\section*{Image-charge gap narrowing at the centre of a semiconductor slab between metals}

\subsection*{1. Premises and conventions}

SI units; $e>0$ is the elementary charge. Energies are reversible work at fixed temperature.

\begin{enumerate}
\item The semiconductor fills $0<z<L$ and is unbounded laterally. Its permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, isotropic, static and linear.
\item The metals are ideal: their surfaces $z=0$ and $z=L$ are equipotentials, held at fixed potential by a common electron reservoir with Fermi level $E_F$.
\item An added carrier is a rigid, spherically symmetric charge density $\varrho(\mathbf r)$ of total charge $q$, centred at height $z_0$. Its radius $a$ is smaller than the distance from $z_0$ to the nearer plane.
\item The charges in the metals and the polarisation of the semiconductor follow the added charge completely.
\item The reference is the same rigid carrier in an unbounded semiconductor of the same $\varepsilon$. The potential of the neutral slab, with any contact dipoles, is included in the reference levels.
\end{enumerate}

Let $\phi$ be the change of potential caused by the added carrier. By premise 2, $\phi=0$ on both planes. Let $W(q)$ be the energy of the carrier in the slab minus its energy in the reference.

\subsection*{2. From charging energies to levels}

Let $\mathcal F_N$ be the energy of slab, metals and reservoir together when the slab holds $N$ electrons, with the slab neutral at $N$. Moving an electron from the reservoir into the slab, or from the slab into the reservoir, costs
\begin{equation}
E_c-E_F=\mathcal F_{N+1}-\mathcal F_N,\qquad
E_F-E_v=\mathcal F_{N-1}-\mathcal F_N .
\label{eq:levels}
\end{equation}
These equations define the added-electron level $E_c$ and the added-hole level $E_v$. The neutral slab has no added charge, so the image term is absent from $\mathcal F_N$. It enters $\mathcal F_{N+1}$ as $W(-e)$ and $\mathcal F_{N-1}$ as $W(+e)$. Relative to the reference levels,
\begin{equation}
\delta E_c=W(-e),\qquad \delta E_v=-W(+e).
\label{eq:shifts}
\end{equation}
The quasiparticle gap is $E_g=E_c-E_v=\mathcal F_{N+1}+\mathcal F_{N-1}-2\mathcal F_N$, hence
\begin{equation}
\delta E_g=W(-e)+W(+e).
\label{eq:gapW}
\end{equation}
The two charged states are separate: neither contains both an added electron and an added hole.

\subsection*{3. The image energy needs one value of the potential}

Write $\phi=\phi_b+\phi_i$, where $\phi_b$ is the potential of $\varrho$ in the unbounded semiconductor. Poisson's equation has the same source for $\phi$ and $\phi_b$, so
\begin{equation}
\nabla^2\phi_i=0\quad(0<z<L),\qquad
\phi_i=-\phi_b\quad(z=0,\,L).
\label{eq:dirichlet}
\end{equation}
Outside the radius $a$, Gauss's law gives $\phi_b=q/(4\pi\varepsilon r)$, with $r$ the distance from the carrier's centre. Both planes lie outside this radius. The boundary values, and with them $\phi_i$, are therefore those of a point charge $q$.

Now build up the carrier as $\lambda\varrho$, with $\lambda$ running from 0 to 1. By linearity the potential is $\lambda\phi$. The charge comes from a reservoir at $\phi=0$, so the work is
\begin{equation}
\int_0^1\!d\lambda\int\!\varrho\,\lambda\phi\,d^3r
=\frac12\int\!\varrho\,(\phi_b+\phi_i)\,d^3r .
\end{equation}
The $\phi_b$ part is the energy of the reference and cancels in $W$. It is finite for a carrier of finite density. What remains is $\frac12\int\varrho\,\phi_i\,d^3r$.

Since $\phi_i$ is harmonic throughout the slab, its average over each spherical shell of the carrier equals its value at the centre (mean-value theorem). Summing over shells gives
\begin{equation}
W(q)=\frac12\,q\,\phi_i(0,z_0).
\label{eq:half}
\end{equation}
The arguments are the lateral distance $s$ from the carrier's axis and the height $z$. The radius $a$ has dropped out.

\subsection*{4. Solving for the induced potential}

On the planes, expand the point-charge potential with the Lipschitz integral
\begin{equation}
\frac{1}{\sqrt{s^2+(z-z_0)^2}}
=\int_0^\infty J_0(ks)\,e^{-k|z-z_0|}\,dk ,\qquad z\neq z_0 .
\label{eq:lipschitz}
\end{equation}
Seek $\phi_i$ in the form
\begin{equation}
\phi_i(s,z)=-\frac{q}{4\pi\varepsilon}\int_0^\infty J_0(ks)\,g_k(z)\,dk .
\end{equation}
The function $J_0(ks)$ is an eigenfunction of the lateral Laplacian with eigenvalue $-k^2$. Equation \eqref{eq:dirichlet} is then satisfied if
\begin{equation}
g_k''=k^2g_k,\qquad g_k(0)=e^{-kz_0},\qquad g_k(L)=e^{-k(L-z_0)} .
\end{equation}
The solution is
\begin{equation}
g_k(z)=\frac{e^{-kz_0}\sinh k(L-z)+e^{-k(L-z_0)}\sinh kz}{\sinh kL}.
\label{eq:g}
\end{equation}
For $0\le z\le L$ one has $\sinh k(L-z)/\sinh kL\le e^{-kz}$, and likewise $\sinh kz/\sinh kL\le e^{-k(L-z)}$. Thus
\begin{equation}
0\le g_k(z)\le e^{-k(z+z_0)}+e^{-k(2L-z-z_0)} .
\end{equation}
The integral converges throughout the slab, including at the carrier's centre. The potential vanishes at large $s$, which with the boundary values makes the solution unique.

Set $s=0$, $z=z_0$, $x=kL$ and $t=z_0/L$. Multiplying out the exponentials in \eqref{eq:g} gives
\begin{equation}
\phi_i(0,z_0)=-\frac{q\,S(t)}{4\pi\varepsilon L},\qquad
S(t)=\int_0^\infty\frac{\cosh[(1-2t)x]-e^{-x}}{\sinh x}\,dx .
\label{eq:S}
\end{equation}
With \eqref{eq:half},
\begin{equation}
W(q)=-\frac{q^2S(t)}{8\pi\varepsilon L}.
\label{eq:WS}
\end{equation}

\subsection*{5. The centre of the slab}

At $t=1/2$ the hyperbolic cosine equals 1. Using $\sinh x=\frac12e^{x}(1-e^{-x})(1+e^{-x})$,
\begin{equation}
\frac{1-e^{-x}}{\sinh x}=\frac{2}{e^x+1}
=-2\,\frac{d}{dx}\ln(1+e^{-x}) .
\end{equation}
The integral follows at once:
\begin{equation}
S(1/2)=\Big[-2\ln(1+e^{-x})\Big]_0^\infty=2\ln2 .
\label{eq:ln2}
\end{equation}
Equation \eqref{eq:WS} is even in $q$, so an electron and a hole have the same image energy, $W(\pm e)=-\Delta$, with
\begin{equation}
\Delta=\frac{e^2\ln2}{4\pi\varepsilon L}.
\label{eq:Delta}
\end{equation}
Equations \eqref{eq:shifts} and \eqref{eq:gapW} then give
\begin{equation}
\boxed{\;\delta E_c=-\Delta,\qquad \delta E_v=+\Delta,\qquad
\delta E_g=-2\Delta=-\frac{e^2\ln2}{2\pi\varepsilon L}\;}
\label{eq:result}
\end{equation}
Both levels move into the gap. In terms of barriers measured from the metal Fermi level, $E_c-E_F$ and $E_F-E_v$ at the centre each fall by $\Delta$.

\subsection*{6. Checks and consequences}

\paragraph{Image series.} A finite geometric sum gives
\begin{equation}
\frac{2}{e^x+1}=2\sum_{n=1}^{M}(-1)^{n+1}e^{-nx}
+(-1)^M\frac{2e^{-Mx}}{e^x+1}.
\end{equation}
The last term is at most $2e^{-(M+1)x}$ in magnitude, and its integral is at most $2/(M+1)$, which tends to zero. Hence
\begin{equation}
\phi_i(0,L/2)=\frac{q}{4\pi\varepsilon}\,2\sum_{n=1}^{\infty}\frac{(-1)^n}{nL}
=-\frac{2q\ln2}{4\pi\varepsilon L}.
\end{equation}
This is the potential of image charges $(-1)^nq$ at distances $nL$ on both sides of the carrier.

\paragraph{The factor one half.} For a single plane at distance $z_0$, the decaying solution is $g_k(z)=e^{-k(z+z_0)}$. Then $\phi_i=-q/(8\pi\varepsilon z_0)$ at the carrier and
\begin{equation}
W_1=-\frac{q^2}{16\pi\varepsilon z_0}.
\end{equation}
The work against the image force must agree. The image $-q$ lies at distance $2z$, so removing the carrier to infinity costs
\begin{equation}
\int_{z_0}^\infty\frac{q^2}{4\pi\varepsilon(2z)^2}\,dz
=\frac{q^2}{16\pi\varepsilon z_0}=-W_1 .
\end{equation}

\paragraph{Two planes are not twice one plane.} Adding two single-plane energies at $z_0=L/2$ gives $-q^2/(4\pi\varepsilon L)$. The energy of the slab is this sum multiplied by $\ln2$. The images of images reduce the shift.

\paragraph{Position in the slab.} For each $x>0$ the integrand in \eqref{eq:S} is smallest at $t=1/2$, because $\cosh[(1-2t)x]\ge1$. The narrowing at the centre is therefore the smallest in the slab.

\paragraph{A neutral pair.} Put an electron and a hole with equal and opposite rigid densities at the centre together. The total added charge density is zero, so the image energy is zero. In terms of separate contributions, the two self-energies give $-2\Delta$. The hole in the induced potential of the electron gives
\begin{equation}
e\left(\frac{2e\ln2}{4\pi\varepsilon L}\right)=+2\Delta .
\end{equation}
The image terms narrow the gap for separate addition and removal of an electron, but leave the energy of this concentric pair unchanged.

\subsection*{7. Numerical illustration: Si between CoSi$_2$ layers}

Take a Si layer of thickness $L=5$ nm at 300 K. The model assumes that the two CoSi$_2$ layers act as ideal metal planes located at the interfaces, and that the layer has the bulk permittivity of Si. The compiled bulk values at this temperature are $\varepsilon_r=11.7$ (Ioffe Institute) and a fundamental gap of 1.12 eV (Wing 2021).

Equation \eqref{eq:Delta} gives
\begin{equation}
\Delta=\frac{e^2\ln2}{4\pi\varepsilon_r\varepsilon_0L}
=17.1\ \mathrm{meV}.
\end{equation}
At the centre of the layer the added-electron level moves down by this amount and the added-hole level moves up by the same amount. The gap changes by
\begin{equation}
\delta E_g=-2\Delta=-34.1\ \mathrm{meV},
\end{equation}
which is 3.05\% of the bulk gap. With the bulk gap as reference, the model's local quasiparticle gap at the centre is 1.086 eV.

The plot below shows the gap narrowing $-\delta E_g$ against the carrier position $z_0$ for this layer, with $L=5$ nm and $\varepsilon_r=11.7$ held fixed, together with the sum of two single-plane contributions. The narrowing is smallest at the centre, where it equals $2\Delta$, and grows towards either metal. The single-plane sum lies above the slab result throughout and gives 49.2 meV at the centre instead of 34.1 meV.

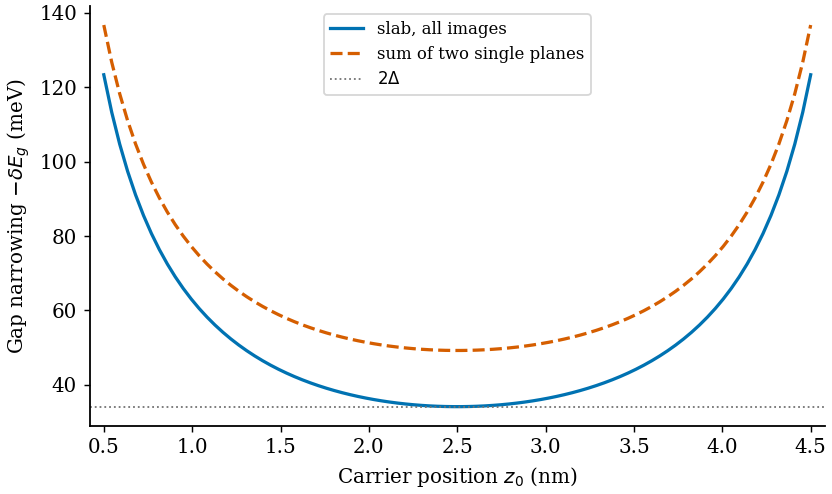

